# Trap-filling front of injected interstitials in carbon-doped silicon

Oxidation holds an excess of silicon self-interstitials at the surface. Carbon atoms capture them, and the excess advances into the crystal as a front that fills the carbon traps. The derivation below gives the front position and the delay before a buried marker layer responds.

## Premises and conventions

The silicon fills $x>0$, with the oxidising surface held at $x=0$. The excess $E(x,t)=C_I-C_I^*$ is the interstitial concentration above its constant, uniform equilibrium value $C_I^*$. The premises are:

1. Interstitials move by diffusion with constant diffusivity $D_I$, and carbon is their sole sink in the crystal.
2. Carbon is uniform and immobile, with density $N_T$. Each carbon atom binds one interstitial, irreversibly, and the complex is immobile.
3. The net capture rate per volume is $kE(N_T-F)$, where $F$ is the density of filled traps and $k$ a constant. Without an excess, no traps fill.
4. From $t=0$ the surface excess is fixed, $E(0,t)=E_s$. Initially $E=F=0$ for $x>0$, and both vanish as $x\to\infty$ at any finite time.
5. The trap density is much larger than the surface excess, $N_T\gg E_s$.

Conservation of interstitials and of traps then reads

$$\frac{\partial E}{\partial t}=D_I\frac{\partial^2E}{\partial x^2}-\frac{\partial F}{\partial t},\qquad \frac{\partial F}{\partial t}=kE(N_T-F).\tag{1}$$

Since capture removes excess, the maximum principle gives $0\le E\le E_s$.

## Equation for the accumulated excess

Define the accumulated excess, or dose,

$$Q(x,t)=\int_0^tE(x,t')\,dt'.$$

The second equation in (1) is linear in $N_T-F$ and integrates to

$$F=N_T\left(1-e^{-kQ}\right).\tag{2}$$

Integrating the first equation over time, with $E=F=0$ initially, and using $E=\partial Q/\partial t$ gives

$$\frac{\partial Q}{\partial t}=D_I\frac{\partial^2Q}{\partial x^2}-N_T\left(1-e^{-kQ}\right),\qquad Q(0,t)=E_st.\tag{3}$$

Introduce the dimensionless quantities

$$u=kQ,\quad \tau=kE_st,\quad y=\frac{x}{\ell},\quad \ell=\sqrt{\frac{D_I}{kN_T}},\quad \varepsilon=\frac{E_s}{N_T}.$$

Dividing (3) by $N_T$ yields

$$\varepsilon\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial y^2}-\left(1-e^{-u}\right),\qquad u(0,\tau)=\tau.\tag{4}$$

Here $\partial u/\partial\tau=E/E_s$ lies between 0 and 1. The left side therefore tends to zero uniformly as $\varepsilon\to0$. At leading order under premise 5,

$$u''=1-e^{-u},\tag{5}$$

where primes denote derivatives with respect to $y$ at fixed $\tau$.

## Front position

Equation (5) makes $u$ convex. Because $u\to0$ at large depth, $u'\le0$ and $u'\to0$ there. Multiplying (5) by $u'$ and integrating from infinite depth gives

$$\frac{(u')^2}{2}=u-1+e^{-u},\qquad u'=-g(u),\qquad g(u)=\sqrt{2\left(u-1+e^{-u}\right)}.\tag{6}$$

Define the front depth $X$ as the thickness of a completely filled layer that contains the same number of filled traps per area. Equations (2), (5) and (6) give

$$X=\frac1{N_T}\int_0^\infty F\,dx=\ell\int_0^\infty u''\,dy=-\ell u'(0)=\ell g(\tau).$$

Since $\ell^2\tau=D_IE_st/N_T$,

$$X^2=\frac{2D_IE_st}{N_T}-2\ell^2\left(1-e^{-\tau}\right).\tag{7}$$

The second term is bounded by $2\ell^2$, while the first grows in proportion to time. For $\tau\gg1$, the leading result is

$$\boxed{x_f=\sqrt{\frac{2D_IE_st}{N_T}}}\tag{8}$$

## Sharpness and excess profile

The filled fraction is $F/N_T=1-e^{-u}$. It equals nine tenths at $u=\ln10$ and one tenth at $u=\ln(10/9)$. By (6), the distance between these levels is

$$w=\ell\int_{\ln(10/9)}^{\ln10}\frac{du}{g(u)}.\tag{9}$$

This width is independent of time once $\tau>\ln10$. Since $x_f$ grows as $\sqrt t$, the ratio $w/x_f$ tends to zero: the front becomes sharp on the scale of its depth.

The depth at which $u$ has a chosen value follows from

$$y=\int_u^\tau\frac{dz}{g(z)}.\tag{10}$$

Differentiating at fixed $y$ gives $0=1/g(\tau)-(\partial u/\partial\tau)/g(u)$, hence

$$\frac{E}{E_s}=\frac{\partial u}{\partial\tau}=\frac{g(u)}{g(\tau)}.\tag{11}$$

For a fixed ratio $v=u/\tau>0$ and $\tau\to\infty$, the argument $z$ in (10) is large throughout the integration range, so $g(z)$ approaches $\sqrt{2z}$. To leading order,

$$y=\int_{v\tau}^{\tau}\frac{dz}{\sqrt{2z}}=\sqrt{2\tau}\left(1-\sqrt v\right).$$

Because $x_f=\ell\sqrt{2\tau}$, this means $\sqrt v=1-x/x_f$ behind the front. Equation (11) then gives

$$E=E_s\left(1-\frac{x}{x_f}\right),\qquad Q=E_st\left(1-\frac{x}{x_f}\right)^2\qquad(x<x_f).\tag{12}$$

At a fixed ratio $x/x_f>1$, $u/\tau$ tends to zero. Since $g(u)\le\sqrt{2u}$, equation (11) shows that $E/E_s$ also tends to zero.

The linear profile provides a flux check. The front receives $D_IE_s/x_f$ interstitials per area and time, and filling new traps consumes $N_T\,dx_f/dt$. Equating the two and integrating $x_f\,dx_f=(D_IE_s/N_T)\,dt$ from zero recovers (8).

## Correction for a finite excess-to-trap ratio

The sharp limit can also be taken first, with $k\to\infty$ at fixed $\varepsilon$. Free traps and excess then do not coexist. Behind the front the excess obeys the diffusion equation without capture, and at the front

$$E(x_f,t)=0,\qquad N_T\frac{dx_f}{dt}=-D_I\left.\frac{\partial E}{\partial x}\right|_{x_f}.$$

With $x_f=2\lambda\sqrt{D_It}$, the solution is

$$E=E_s\left[1-\frac{\operatorname{erf}\!\left(x/2\sqrt{D_It}\right)}{\operatorname{erf}\lambda}\right].$$

It satisfies the diffusion equation and both boundary values. Its gradient at the front is

$$\left.\frac{\partial E}{\partial x}\right|_{x_f}=-\frac{E_se^{-\lambda^2}}{\sqrt{\pi D_It}\,\operatorname{erf}\lambda}.$$

Inserting this and $dx_f/dt=\lambda\sqrt{D_I/t}$ into the flux balance gives

$$\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon.\tag{13}$$

The left side expands as $2\lambda^2(1+2\lambda^2/3+\cdots)$. Inversion gives

$$\lambda^2=\frac{\varepsilon}{2}\left(1-\frac{\varepsilon}{3}+\cdots\right),\qquad x_f^2=\frac{2D_IE_st}{N_T}\left(1-\frac{E_s}{3N_T}+\cdots\right).$$

The leading term is again (8). In this sharp limit the square-root time dependence holds at any fixed ratio $\varepsilon$, because $\lambda$ depends on $\varepsilon$ alone.

## Delay at a buried marker

Let a thin marker layer lie at depth $d$, let it capture no interstitials, and let its diffusivity increase linearly with the local excess. Its additional diffusion is then proportional to $Q(d,t)$. Setting $x_f=d$ in (8) gives the delay

$$t_d=\frac{N_Td^2}{2D_IE_s}.\tag{14}$$

In the sharp-front limit the marker sees no excess before $t_d$. Afterwards, (12) gives

$$\frac{E(d,t)}{E_s}=1-\sqrt{\frac{t_d}{t}},\qquad Q(d,t)=E_s\left(\sqrt t-\sqrt{t_d}\right)^2.\tag{15}$$

Doubling the marker depth quadruples the delay.

## Numerical illustration

Consider a model carbon-doped silicon layer with a given carbon density $N_T$ of 10¹⁹ cm⁻³. The assumed transport parameters are $D_I$ = 10⁻⁶ cm²/s, $E_s$ = 5 × 10¹¹ cm⁻³ and $k$ = 5 × 10⁻¹³ cm³/s. Two markers lie at depths of 200 nm and 400 nm, and oxidation lasts 10800 s.

The ratio $E_s/N_T$ is 5.00 × 10⁻⁸, as premise 5 requires. For the shallower marker, (14) gives a delay of 4000 s. At that moment $\tau$ is 1000, and the capture length $\ell$ is 4.47 nm. Equation (7) then places the front at 199.9 nm, and (9) gives its width as 15.4 nm, less than a tenth of the marker depth.

The deeper marker has a delay of 16000 s, longer than the oxidation. When oxidation ends, the front has reached 329 nm, between the two markers. By (15), the excess at the shallower marker is then 0.391 of the surface excess, and its accumulated dose is 0.153 of the surface dose $E_st$. In this model the shallower marker has begun to respond, while the front has yet to reach the deeper one.

The excess at each marker stays at zero until the front arrives, then rises steeply at first and more slowly later. The curves show $E(d,t)/E_s$ from (15) for the markers at 200 nm and 400 nm, with $N_T$ = 10¹⁹ cm⁻³, $D_I$ = 10⁻⁶ cm²/s and $E_s$ = 5 × 10¹¹ cm⁻³ held fixed. Beyond the vertical line at 10800 s they show how the markers would respond if the oxidation continued.

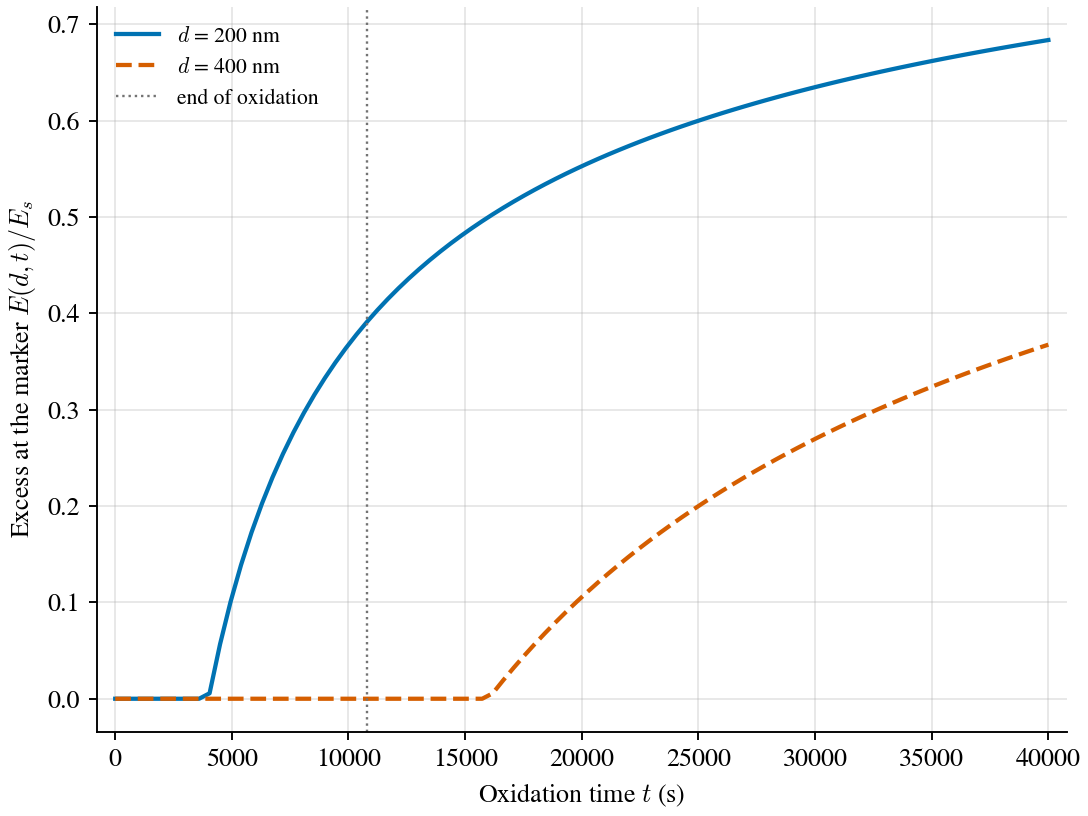

